Question: Does the first-order state correction have components inside a degenerate level?

I perturb a 2D isotropic oscillator with x² and xy together and look at the threefold level N = 2. I have diagonalised the perturbation inside the level. For the component of one of these states in the first-order correction to another, the nondegenerate formula gives 0/0. What is the right value, does it affect the energy, and what is the smallest example I can solve in closed form?

Answer

The component is fixed by the second-order equation, and it enters the energy at third order. Three states suffice to show both effects.

General statement

Let H = H₀ + λV, with V Hermitian and λ real and small. The labels i, j denote orthonormal states of an isolated degenerate level E₀, chosen so that V is diagonal among them (good states). Assume that their first-order shifts E_i⁽¹⁾ = V_ii all differ. The labels k, l denote eigenstates of H₀ outside the level, and D_k = E₀ − E_k.

Expand ψ = |i⟩ + λψ₁ + λ²ψ₂ + … with ⟨i|ψ⟩ = 1, and the energy likewise. The first two orders are

(E₀ − H₀)ψ₁ = (V − E_i⁽¹⁾)|i⟩,   (1)

(E₀ − H₀)ψ₂ = (V − E_i⁽¹⁾)ψ₁ − E_i⁽²⁾|i⟩.   (2)

Projecting (1) on k gives ⟨k|ψ₁⟩ = V_ki/D_k. Projecting it on j ≠ i gives 0 = 0, which leaves c_j = ⟨j|ψ₁⟩ open. Projecting (2) on j gives 0 = (E_j⁽¹⁾ − E_i⁽¹⁾)c_j + W_ji, so

c_j = W_ji/(E_i⁽¹⁾ − E_j⁽¹⁾),   W_ji = Σ_k V_jk V_ki/D_k.   (3)

Projecting (2) on i gives E_i⁽²⁾ = W_ii.

The third-order equation projected on i gives E_i⁽³⁾ = ⟨i|V|ψ₂⟩. By (1) this equals ⟨ψ₁|E₀ − H₀|ψ₂⟩, and by (2) it equals ⟨ψ₁|V − E_i⁽¹⁾|ψ₁⟩. Now split ψ₁ into its parts inside and outside the level. For each j, the cross terms contribute |W_ji|²/(E_i⁽¹⁾ − E_j⁽¹⁾) twice and the inside part subtracts it once, leaving

E_i⁽³⁾ = T_i + Σ_(j≠i) |W_ji|²/(E_i⁽¹⁾ − E_j⁽¹⁾),   (4)

T_i = Σ_kl V_ik (V_kl − E_i⁽¹⁾δ_kl) V_li/(D_k D_l).

The three-state model

Set ħ = m = ω = 1 and take, with assumed coefficients,

V = 3x² + 4xy = 4X² − Y²,   X = (2x + y)/√5,   Y = (2y − x)/√5.

The rotation leaves H₀ unchanged, so the states |n_X, n_Y⟩ have unperturbed energy N + 1, where N = n_X + n_Y. The nonzero elements of the symmetric matrix X², and likewise of Y², are

⟨n|X²|n⟩ = n + 1/2,   ⟨n + 2|X²|n⟩ = √[(n + 1)(n + 2)]/2.

V changes at most one quantum number, so a = |2,0⟩, b = |0,2⟩ and |1,1⟩ are good states. The last is odd in X and decouples from the other two.

A nonzero W_ji with j ≠ i needs two degenerate states and one outside state. Define the model by restricting H to a, b and the ground state g = |0,0⟩. In that order H₀ = diag(3, 3, 1), and V has the rows

( 19/2,   0,   2√2 )
( 0,   −1/2,   −1/√2 )
( 2√2,   −1/√2,   3/2 )

Closed-form solution

For λ > 0 write ψ = |b⟩ + r|a⟩ + s|g⟩ and E = 3 − λ/2 + ε. The three rows of Hψ = Eψ become

(ε − 10λ)r = 2√2 λs,
ε = −λs/√2,
(2 − 2λ + ε)s = λ(4r − 1)/√2.

The first two give

r = 4ε/(10λ − ε),   (5)

and the third then gives

ε³ + Aε² + Bε + C = 0,   (6)

with A = 2 − 12λ, B = 23λ²/2 − 20λ and C = 5λ³.

The cubic is positive at ε = 0 and negative at ε = 10λ, so its middle root lies between these values. With P = (A² − 3B)/9 and Q = 2A³/27 − AB/3 + C, the triple-angle identity for the sine gives this root as

ε = −A/3 + 2√P sin[(1/3) arcsin(Q/(2P√P))].   (7)

To expand it, insert ε = ε₂λ² + ε₃λ³ + … into (6). Order λ³ requires 5 − 20ε₂ = 0, and order λ⁴ requires 2ε₂² + 23ε₂/2 − 20ε₃ = 0. Hence

ε = λ²/4 + 3λ³/20 + …,   r = λ/10 + ….

In (5), a numerator of order λ² is divided by a splitting of order λ, which makes r first order. Equations (5) and (7) give these numbers:

λ = 0.1:   r/λ = 0.1065,   (ε − λ²/4)/λ³ = 0.1555
λ = 0.03:   r/λ = 0.1019,   (ε − λ²/4)/λ³ = 0.1517
λ = 0.01:   r/λ = 0.1006,   (ε − λ²/4)/λ³ = 0.1506

Comparison with the general statement

Here D_g = 2, so W_bb = 1/4 and W_ab = (2√2)(−1/√2)/2 = −1. With E_b⁽¹⁾ − E_a⁽¹⁾ = −10, equations (3) and (4) give

c_a = 1/10,
T_b = (1/2)(3/2 + 1/2)/4 = 1/4,
E_b⁽³⁾ = 1/4 − 1/10 = 3/20.

W_bb, c_a and E_b⁽³⁾ match the expansion of the closed form. Dropping c_a would give the wrong third-order coefficient, 1/4.

As λ grows in the three-state model, with V = 4X² − Y² fixed, the energy of b beyond second order, ε − λ²/4 from (7), rises as plotted. It stays close to the third-order term 3λ³/20 from (4), while the term λ³/4 obtained without c_a lies well above it.

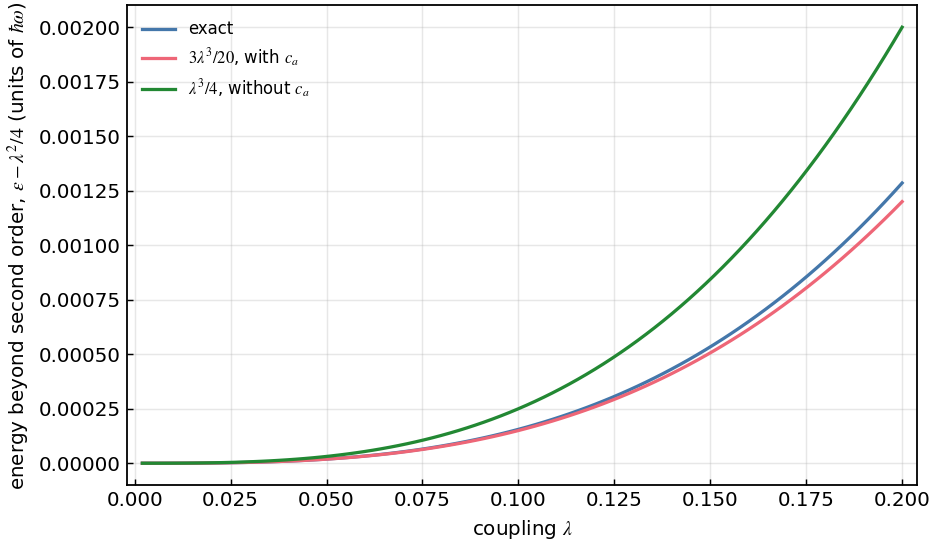

Restoring the other oscillator states

In the full oscillator a second path joins b to a, through |2,2⟩. It has the same numerator as the path through g but the denominator −2, so W_ab = −1 + 1 = 0. Any real combination of x² and xy rotates into αX² + βY², for which the two paths give ±αβ/4 and cancel in the same way. The mixing c_a = 1/10 therefore belongs to the three-state model.

For the full oscillator, (4) then predicts E_b⁽³⁾ = T_b. The states |0,0⟩, |2,2⟩ and |0,4⟩, which V couples to b but not to each other, give T_b = 1/4 + 16 − 3/2 = 59/4. The normal modes, for −1/8 < λ < 1/2, give the same coefficient:

E = (1/2)√(1 + 8λ) + (5/2)√(1 − 2λ) = 3 − λ/2 − 21λ²/4 + 59λ³/4 + ….